# Body thickness against gate length: from a swing target to a design rule

I want the largest body thickness that a gate of length $L$ can control, for three bodies: a film with one gate and an insulating back, a film between two gates, and a cylinder with a gate all around. First I derive the subthreshold swing as a function of one decay length. Then I tie that length to the thickness. A germanium nanosheet supplies the numbers at the end.

## 1. Premises and conventions

The channel runs along $x$, from the source face at $x=0$ to the drain face at $x=L$. The electrostatic potential is $\phi$, so an electron has the potential energy $-q\phi$ with $q>0$. I write $V$ for the gate voltage less a constant work-function offset, which makes $V$ the potential at the gate surface and leaves derivatives with respect to gate voltage unchanged.

My premises are these.

1. The body is undoped and below threshold, and its mobile charge is set to zero. The insulators carry no charge either. Hence $\nabla\cdot(\varepsilon\nabla\phi)=0$.
2. The gates cover the full length $L$. An insulating back means zero normal field at that surface. Planar films do not vary along their width.
3. The drain bias is small enough that I give both end faces the same potential.
4. On each end face the potential is $V+(V_s-V)\,g$, where $g$ is the lowest transverse mode defined below, scaled to a maximum of 1. The point with $g=1$ is therefore held at the fixed contact potential $V_s>V$. Section 6 replaces this premise by a uniform face.
5. The current is thermally activated over the barrier, $I\propto\exp(q\phi_b/k_BT)$, where $\phi_b$ is the potential at the barrier top and the prefactor does not depend on $V$.

The swing $S$ is the gate voltage per decade of current, $S=(d\log_{10}I/dV)^{-1}$.

## 2. The potential in the channel

I look for a transverse function $g$ that vanishes on the gates, is positive inside, and obeys

$$\nabla_\perp^2 g=-\frac{g}{\lambda^2}$$

in each material, with $g$ and $\varepsilon\,\partial g/\partial n$ continuous at interfaces. This defines the decay length $\lambda$. I then try

$$\phi=V+(V_s-V)\,g\,\frac{\cosh[(x-L/2)/\lambda]}{\cosh(L/2\lambda)} .$$

The second $x$-derivative of the last term brings a factor $+1/\lambda^2$ and the transverse Laplacian brings $-1/\lambda^2$, so the field equation holds. On the gates $g=0$ and $\phi=V$. At $x=0$ and $x=L$ the hyperbolic ratio is 1, which reproduces premise 4. A solution with these boundary data is unique, because the difference of two solutions would have zero field energy and zero boundary value. So this is the potential.

## 3. Barrier and swing

Every electron that goes from source to drain crosses the plane $x=L/2$. Since $V_s>V$, the highest potential on that plane, which is the lowest electron energy, lies where $g=1$. Along the line $g=1$ the potential has its minimum at $x=L/2$, because $\cosh$ is smallest at zero argument. The point is thus a saddle, and it is the barrier top of the easiest path:

$$\phi_b=V+\frac{V_s-V}{\cosh(L/2\lambda)},\qquad
\frac{d\phi_b}{dV}=1-\frac{1}{\cosh(L/2\lambda)} .$$

From premise 5, $d\log_{10}I/dV=\dfrac{q}{k_BT\ln 10}\,\dfrac{d\phi_b}{dV}$. With

$$S_0=\frac{k_BT}{q}\ln 10$$

this gives

$$S=\frac{S_0}{1-1/\cosh(L/2\lambda)} .$$

The right side falls as $L/\lambda$ grows and tends to $S_0$. A target $S$ can therefore be met if and only if $S>S_0$. I solve for the hyperbolic cosine: the swing is at or below the target when

$$\cosh\frac{L}{2\lambda}\ \ge\ \frac{1}{1-S_0/S},$$

and since $\cosh$ increases for positive argument,

$$\boxed{\ \frac{L}{\lambda}\ \ge\ 2\,\operatorname{arccosh}\frac{1}{1-S_0/S}\ }$$

## 4. Decay length of the three bodies

I define the scale length $\Lambda=\pi\lambda$. The factor $\pi$ is a convention, and it has to be kept when a rule stated in $\Lambda$ is compared with one stated in $\lambda$. For now the gates touch the body directly.

**Single gate, insulating back.** The gate is at $y=0$ and the back at $y=t$. The conditions $g(0)=0$ and $g'(t)=0$ give $g=\sin(\pi y/2t)$, positive inside and largest at the back. Hence $1/\lambda=\pi/2t$ and $\Lambda=2t$.

**Double gate.** Now $g(0)=g(t)=0$, so $g=\sin(\pi y/t)$, largest in the middle. Hence $1/\lambda=\pi/t$ and $\Lambda=t$.

**Cylinder of diameter $d$.** The solution that is regular on the axis is $g=J_0(r/\lambda)$. It must vanish first at $r=d/2$, so $d/2\lambda=j$, where $j=$ 2.405 is the first zero of $J_0$. Hence $\Lambda=\pi d/2j$.

Let the design demand $L\ge m\Lambda$. Inserting the three scale lengths gives

$$t\le\frac{L}{2m},\qquad t\le\frac{L}{m},\qquad d\le\frac{2j}{\pi}\,\frac{L}{m}.$$

For the criterion $L\ge\tfrac32\Lambda$, that is $m=3/2$:

| Body | Scale length | Rule for $L\ge\tfrac32\Lambda$ |
|---|---|---|
| single gate, insulating back | $2t$ | $t\le L/3$ |
| double gate | $t$ | $t\le 2L/3$ |
| cylinder | $\pi d/2j$ | $d\le$ 1.02 $L$ |

If I start from a swing target instead, Section 3 fixes the multiplier:

$$m=\frac{2}{\pi}\,\operatorname{arccosh}\frac{1}{1-S_0/S}.$$

Conversely, $m=3/2$ means $L/2\lambda=3\pi/4$, so the criterion corresponds to the swing $S_0/[1-1/\cosh(3\pi/4)]$.

## 5. What "effective thickness" means with a gate insulator

With an insulator between gate and body, I call effective thickness (or diameter) that of an insulator-free body of the same type with the same $\lambda$. With this definition the rules above carry over unchanged, since the swing depends on the cross-section through $\lambda$ alone. What remains is to find $\lambda$.

For the double gate I take a body of thickness $t_s$ and permittivity $\varepsilon_s$, with an insulator of thickness $t_i$ and permittivity $\varepsilon_i$ on each side. I set $k=1/\lambda$ and measure $y$ from the middle. The mode is $\cos ky$ in the body and $B\sin[k(t_s/2+t_i-y)]$ in the upper insulator. Continuity of $g$ and of $\varepsilon g'$ at $y=t_s/2$ requires

$$\cos\frac{kt_s}{2}=B\sin kt_i,\qquad
\varepsilon_s\sin\frac{kt_s}{2}=\varepsilon_iB\cos kt_i .$$

Dividing the second by the first,

$$\tan\frac{kt_s}{2}\,\tan kt_i=\frac{\varepsilon_i}{\varepsilon_s}.$$

For the lowest mode both angles lie between 0 and $\pi/2$. The body thickness that belongs to a wanted $k$ is then

$$t_s=\frac{2}{k}\arctan\frac{\varepsilon_i}{\varepsilon_s\tan kt_i}.$$

A simpler estimate follows. With $a=\varepsilon_s/\varepsilon_i$ and $\theta=kt_i$ the same condition reads $kt_s/2=\pi/2-\arctan(a\tan\theta)$. To first order in $\theta$ the arctangent is $a\theta$, which gives

$$t=\Lambda\simeq t_s+2\,\frac{\varepsilon_s}{\varepsilon_i}\,t_i .$$

I can also tell on which side this errs. The derivative is

$$\frac{d}{d\theta}\arctan(a\tan\theta)=\frac{a(1+\tan^2\theta)}{1+a^2\tan^2\theta},$$

which is below $a$ for $a>1$ and $0<\theta<\pi/2$. Both functions start at zero, so $\arctan(a\tan\theta)<a\theta$, and therefore $\Lambda<t_s+2at_i$. When the body has the larger permittivity, the linear formula overstates $\Lambda$, and a sheet designed with it meets the target.

The single-gate film needs no new calculation. The middle plane of the symmetric double gate has zero normal field, so half of that structure is a single-gate film with an insulating back. Its effective thickness is, to first order, $t_s+(\varepsilon_s/\varepsilon_i)t_i$, where $t_s$ is now the full thickness of the single-gate body.

## 6. How much the end-face premise matters

Premise 4 fixes the amplitude of the mode, so I test it on the insulator-free double gate. I now hold each end face uniformly at $V_s$. With $y$ measured from one gate again, the sine series of the constant 1 on $0<y<t$ has the coefficients $4/[(2n+1)\pi]$. Each term decays along $x$ with its own rate $(2n+1)\pi/t$. At $x=L/2$, $y=t/2$,

$$\phi_b=V+(V_s-V)F,\qquad
F=\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,\frac{1}{\cosh[(2n+1)\pi L/2t]} .$$

The case $L=t$ checks the factor. Adding the solution for a square to its copy turned by a right angle puts all four sides at 1, so the sum is 1 everywhere and each contributes $F=1/2$ at the centre. The series gives the same value.

The swing is now $S=S_0/(1-F)$. The series alternates with falling terms, so $F$ is smaller than its first term. It is thus sufficient that the first term does not exceed $1-S_0/S$:

$$\frac{L}{\lambda}\ \ge\ 2\,\operatorname{arccosh}\frac{4/\pi}{1-S_0/S}.$$

Compared with Section 3, the uniform face puts $4/\pi$ in place of 1 in the numerator. The boxed rule belongs to premise 4, and this one to uniform faces.

## 7. Illustration: a germanium nanosheet at 70 mV per decade

I treat the sheet as a double-gate film, with gates above and below and no variation along its width. The conditions are $T=$ 300 K, a target $S=$ 70 mV per decade and a gate length $L=$ 20 nm. For germanium I use the compiled static dielectric constant 16.2 (300 K, listed by the Ioffe Institute). The gate insulator is a model layer with an assumed relative permittivity of 10 and an assumed thickness of 1.5 nm on each side.

**Swing to length ratio.** The limit is $S_0=$ 59.5 mV per decade, so $1-S_0/S=$ 0.150. The boxed rule asks for $L/\lambda\ge$ 5.17, or $L\ge m\Lambda$ with $m=$ 1.65.

**Comparison with the fixed criterion.** At $L=\tfrac32\Lambda$ the swing would be 73.3 mV per decade, which misses the target. The target is therefore the stricter condition here: the effective thickness may be at most $L/m=$ 12.1 nm, while $2L/3$ would allow 13.3 nm.

**Body thickness.** With $k=\pi/\Lambda$ at this limit, the matching condition of Section 5 gives

$t_s\le$ 7.62 nm.

The linear formula gives 7.28 nm, on the safe side as derived for $\varepsilon_s>\varepsilon_i$. Putting the first thickness back into the matching condition and the swing formula returns 70.0 mV per decade.

The linear formula allows a thinner body than the matching condition at every gate length shown, and the gap between them narrows as $L$ grows. Both limits are plotted for the target of 70 mV per decade at 300 K, with the germanium permittivity and the insulator held as above. The line $L/m$ for a sheet without insulator lies higher, and its distance from the other two is the body thickness given up to the insulator.

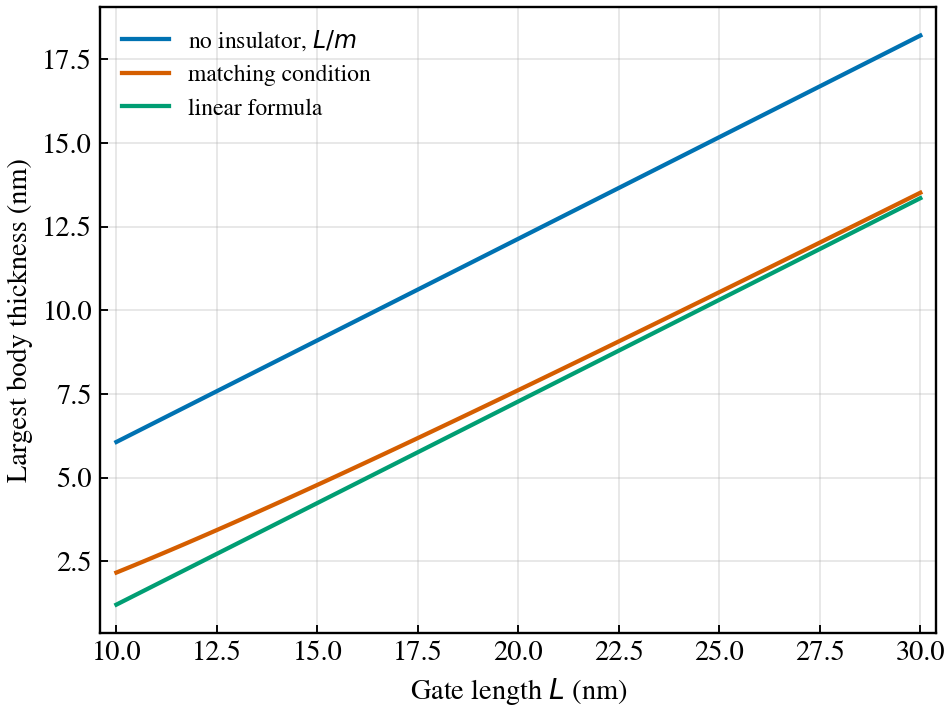

**Sensitivity to the end faces.** For an insulator-free sheet with uniform end faces, the sufficient condition of Section 6 raises the required $L/t$ from 1.65 to 1.80.

Under premises 1 to 5 and with the assumed insulator, the model nanosheet meets its swing target at this gate length when its germanium body is no thicker than 7.62 nm.